# What limits the undercut speed in epitaxial lift-off when the gas has to diffuse out?

**Question.** I want to release a thick GaAs solar cell by dissolving the 50 nm AlAs layer beneath it. The freed part of the cell is curled away from the wafer with a radius of 50 cm. Suppose that the etch forms gas, and that this gas must leave in dissolved form through the slot between cell and wafer. How fast can the etch front move without supersaturating the liquid? I would like to see the limit derived in two different ways.

---

**Answer.** For a release layer of thickness $h$ and a curl radius $R$, the steady undercut speed obeys

$$
v\le v_{\max}=\frac{\sqrt2\,D\,c_s}{\pi\,gN\sqrt{hR}} .
$$

Here $D$ is the diffusivity of the dissolved gas and $c_s$ its solubility, in molecules per volume. $N$ is the number of formula units per volume of the release layer, and $g$ is the number of gas molecules formed per formula unit. The product $gN$ is thus the number of gas molecules per etched volume.

## Geometry and common premises

Let $x$ be the distance from the etch front, measured outward along the opened slot. The front lies at $x=0$ and is straight, so all amounts are counted per unit length of front.

The lower face of the film leaves the front parallel to the wafer and follows an arc of radius $R$. Its rise is $R-\sqrt{R^2-x^2}$, whose leading term at small $x/R$ is $x^2/(2R)$. The slot width is therefore taken as

$$
w(x)=h+\frac{x^2}{2R}=h\left(1+\frac{x^2}{\ell^2}\right),\qquad \ell=\sqrt{2hR}.
$$

At $x=\ell$ the slot is twice as wide as at the front.

The further premises are these:

1. The slot is filled with liquid, without bubbles, and its shape travels with the front.
2. The concentration $c$ is uniform across the width of the slot.
3. The dissolved solid adds no volume to the liquid.
4. All the gas enters the liquid at the front, and no gas is lost through the walls or by reaction.
5. The liquid far from the front is free of gas.
6. The liquid holds at most the concentration $c_s$.

Premises 1 and 3 settle the role of flow. In the frame of the front, the liquid volume between the front and any fixed $x$ is constant. No liquid is created at the front, so the net volume flow through the section at $x$ is zero. By premise 2, the gas carried by this flow is $c$ times the net volume flow, which is also zero. Gas therefore moves relative to the front by diffusion alone.

## Derivation 1: Fick's law in a widening slot

**Source.** In unit time, a unit length of front removes a volume $hv$ of the release layer. The gas produced is

$$
J=gN\,h\,v .
$$

**Transport.** In the steady state the same $J$ crosses every section of the slot. Fick's law, multiplied by the slot width, gives

$$
J=-D\,w(x)\,\frac{dc}{dx}.
$$

Since $J$, $D$ and $w$ are positive, $c$ falls with $x$, and its largest value is $c(0)$. Dividing by $Dw$ and integrating from the front to the gas-free liquid gives

$$
c(0)=\frac{J}{D}\int_0^\infty\frac{dx}{h+x^2/(2R)} .
$$

**Integral.** With $x=\ell\tan\theta$ one has $dx=\ell\,(1+\tan^2\theta)\,d\theta$ and $w=h(1+\tan^2\theta)$. The trigonometric factors cancel:

$$
\int_0^\infty\frac{dx}{w}=\frac{\ell}{h}\int_0^{\pi/2}d\theta=\frac{\pi\ell}{2h}=\pi\sqrt{\frac{R}{2h}} .
$$

The integral converges because the slot widens as $x^2$. A parallel slot of infinite length would have an infinite diffusion resistance.

**Limit.** Inserting $J$ gives the concentration at the front:

$$
c(0)=\frac{gNhv}{D}\,\pi\sqrt{\frac{R}{2h}}=\frac{\pi\,gN\,v}{D}\sqrt{\frac{hR}{2}} .
$$

Because $c(0)$ is the largest concentration in the slot, premise 6 reduces to $c(0)\le c_s$. Solving for $v$ yields

$$
v\le\frac{D\,c_s}{\pi\,gN}\sqrt{\frac{2}{hR}}=\frac{\sqrt2\,D\,c_s}{\pi\,gN\sqrt{hR}} .
$$

**Profile.** Integrating to a finite $x$ at the limiting speed gives

$$
c(x)=c_s\left[1-\frac{2}{\pi}\arctan\frac{x}{\ell}\right].
$$

Half of the concentration drop lies within the distance $\ell$ of the front.

## Derivation 2: counting the returns of a random walker

This route follows single gas molecules. It uses neither Fick's law nor a differential equation for $c$. It asks how long a molecule stays next to the front before it escapes for good.

**Cells and hops.** Divide the slot into cells centred at $x_i=ia$, with $i=0,1,2,\dots$ The boundary between cells $i$ and $i+1$ lies at $(i+\tfrac12)a$, where the slot width is $w_{i+1/2}$. Cell 0 is a half cell, reaching from the front to $a/2$. Let $A_i$ be the cross-sectional area of cell $i$, which is its volume per unit length of front.

A molecule hops to neighbouring cells at the rates

$$
k_{i\to i+1}=\frac{D\,w_{i+1/2}}{a\,A_i},\qquad
k_{i+1\to i}=\frac{D\,w_{i+1/2}}{a\,A_{i+1}} .
$$

These rates meet two requirements. First, $A_ik_{i\to i+1}=A_{i+1}k_{i+1\to i}$, so equal concentrations exchange equal numbers of molecules. Second, in a parallel slot an inner cell has $A_i=wa$, and both rates out of it are $D/a^2$. The mean square displacement then grows by $2(D/a^2)a^2=2D$ per unit time, which is the definition of $D$ in one dimension.

**Probability of return.** Let molecules be removed when they reach a distant cell $M$. Let $f_i$ be the probability that a molecule in cell $i$ reaches cell 0 before cell $M$, so that $f_0=1$ and $f_M=0$. For $0<i<M$, averaging over the next hop gives

$$
(k_{i\to i+1}+k_{i\to i-1})f_i=k_{i\to i+1}f_{i+1}+k_{i\to i-1}f_{i-1}.
$$

The common factor $D/(aA_i)$ drops out, and the terms can be rearranged:

$$
w_{i+1/2}(f_i-f_{i+1})=w_{i-1/2}(f_{i-1}-f_i).
$$

Both sides therefore equal a constant $K$ that does not depend on $i$. Summing $f_i-f_{i+1}=K/w_{i+1/2}$ from $i=0$ to $M-1$ gives

$$
1=K S_M,\qquad S_M=\sum_{i=0}^{M-1}\frac1{w_{i+1/2}} .
$$

A molecule that leaves cell 0 enters cell 1. From there it escapes without returning with probability

$$
q=1-f_1=\frac{K}{w_{1/2}}=\frac{1}{w_{1/2}S_M}.
$$

**Time spent at the front.** Each molecule starts in cell 0. After every stay there it escapes with probability $q$, so the mean number of stays is $1/q$. One stay lasts on average $1/k_{0\to1}=aA_0/(Dw_{1/2})$. The mean total time in cell 0 is the product:

$$
\tau=w_{1/2}S_M\,\frac{aA_0}{Dw_{1/2}}=\frac{aA_0S_M}{D}.
$$

**From time to concentration.** The front releases $gNhv$ molecules per unit time and length. By Little's law, the mean number present in cell 0 in the steady state is this rate times $\tau$. Dividing by $A_0$ gives the concentration

$$
c_0=\frac{gNhv\,\tau}{A_0}=\frac{gNhv}{D}\,a\,S_M .
$$

**The sum.** Now move the removing cell to infinity. With $b=\ell/a$,

$$
S_\infty=\frac{b^2}{h}\sum_{i=0}^{\infty}\frac{1}{(i+\frac12)^2+b^2}.
$$

The product formula

$$
\cosh \pi b=\prod_{i=0}^{\infty}\left[1+\frac{b^2}{(i+\frac12)^2}\right]
$$

supplies its value. The derivative of the logarithm of both sides with respect to $b$ is

$$
\pi\tanh\pi b=\sum_{i=0}^{\infty}\frac{2b}{(i+\frac12)^2+b^2}.
$$

Hence $S_\infty=\pi b\tanh(\pi b)/(2h)$, and

$$
c_0=\frac{\pi\,gN\,v\,\ell}{2D}\tanh\frac{\pi\ell}{a}.
$$

**Limit.** As the cells shrink, $a\to0$ and the hyperbolic tangent tends to 1. The concentration $c_0$ becomes the concentration at the front. Requiring that it not exceed $c_s$ gives

$$
v\le\frac{2D\,c_s}{\pi\,gN\,\ell}=\frac{2D\,c_s}{\pi\,gN\sqrt{2hR}}=\frac{\sqrt2\,D\,c_s}{\pi\,gN\sqrt{hR}},
$$

which is the limit found from Fick's law.

## Numbers for the curled solar cell

The geometry is the stated one: $h$ = 50 nm and $R$ = 50 cm. The other quantities are assumed parameters of a model etch:

- gas diffusivity $D$ = 2 × 10⁻⁵ cm²/s (assumed)
- gas solubility $c_s$ = 6 × 10¹⁸ cm$^{-3}$ (assumed)
- formula units in the release layer $N$ = 2.2 × 10²² cm$^{-3}$ (assumed)
- gas molecules per formula unit $g$ = 1 (assumed)

The length that sets the diffusion resistance is $\ell$ = 0.224 mm, less than a thousandth of $R$. The speed limit of the model is

$$v_{\max}=\frac{\sqrt2\,D\,c_s}{\pi\,gN\sqrt{hR}},$$

which evaluates to **1.55 nm/s**. This value belongs to the assumed parameters and is no measured property of AlAs.

Changing one length at a time gives:

| Layer thickness (nm) | Curl radius (cm) | Model speed limit (nm/s) |
|---:|---:|---:|
| 50 | 50 | 1.55 |
| 50 | 5 | 4.91 |
| 200 | 50 | 0.776 |

A tighter curl raises the limit as $R^{-1/2}$, because the slot opens closer to the front. A thicker release layer lowers it as $h^{-1/2}$. The layer then produces gas in proportion to $h$ at a given speed, while the diffusion conductance of the slot grows as $h^{1/2}$. The thickness of the solar cell does not enter separately once $R$ is given.

## How the distance to fresh liquid enters

Suppose the liquid is kept free of gas at a finite distance $L$ from the front. The integral of the first route then stops at $L$:

$$
\int_0^L\frac{dx}{w}=\frac{\ell}{h}\arctan\frac{L}{\ell},
\qquad
v_{\max}(L)=v_{\max}\,\frac{\pi/2}{\arctan(L/\ell)} .
$$

The second route gives the same result with $M=L/a$ held at a finite distance, because $aS_M$ is the midpoint sum of this integral. For $L$ = 1 mm the limit is larger than $v_{\max}$ by a factor of 1.16. The stated bound thus refers to gas-free liquid far beyond $\ell$.

The distance $L$ to gas-free liquid is varied in the plot for curl radii of 50 cm and 5 cm, with $h$ = 50 nm and the assumed $D$, $c_s$, $N$ and $g$ held fixed. At small $L$ both limits follow that of a parallel slot, which falls as $1/L$. At large $L$ each levels off at its own $v_{\max}$, and the tighter curl does so at a shorter distance and a higher speed.

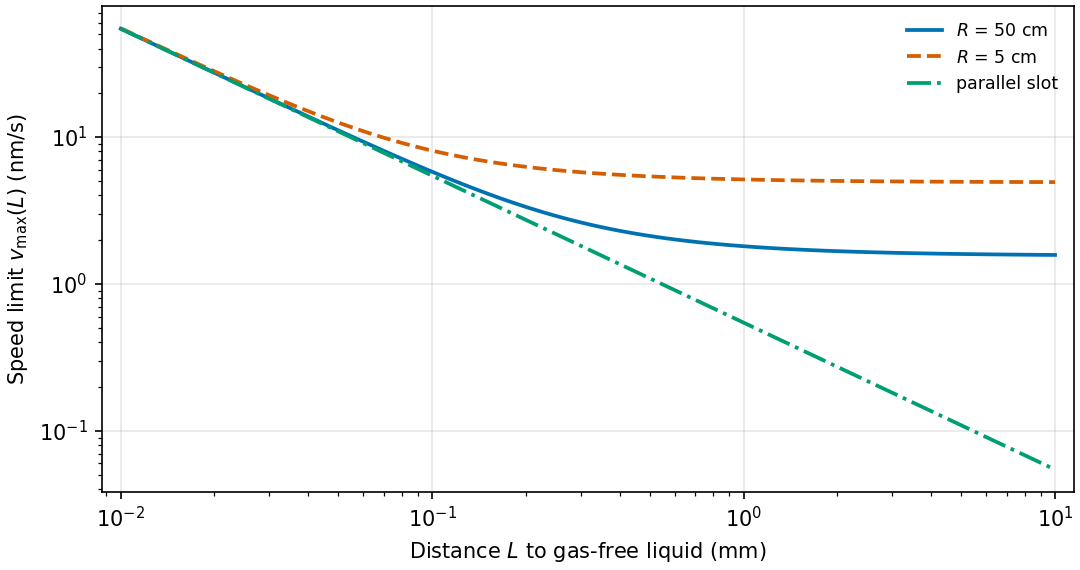

The same expression checks the parabolic slot shape. In the parabolic slot, the part beyond $x=R/10$ accounts for 0.285 percent of the total concentration drop. At that distance the rise of the circular arc exceeds $x^2/(2R)$ by 0.251 percent.

## What each route assumes

Both routes use the six common premises and the parabolic slot width. Both also take $D$ as constant along the slot and the undercut as steady.

**The Fick route** assumes in addition that:

- the dissolved gas has a smooth concentration $c(x)$;
- its flux per area is $-D\,dc/dx$ at every point of the slot.

It delivers the whole concentration profile as well as the speed limit.

**The random-walk route** assumes in addition that:

- the gas molecules move independently of one another;
- each hop depends on the present cell alone, not on earlier hops;
- the hop rates balance at equal concentration and reproduce the mean square displacement $2Dt$ in a parallel slot;
- the cell length $a$ is finally taken to zero.

It needs no concentration gradient. The bound appears as a limit on the mean time that the released molecules spend beside the front, through $c_0=gNhv\,\tau/A_0\le c_s$.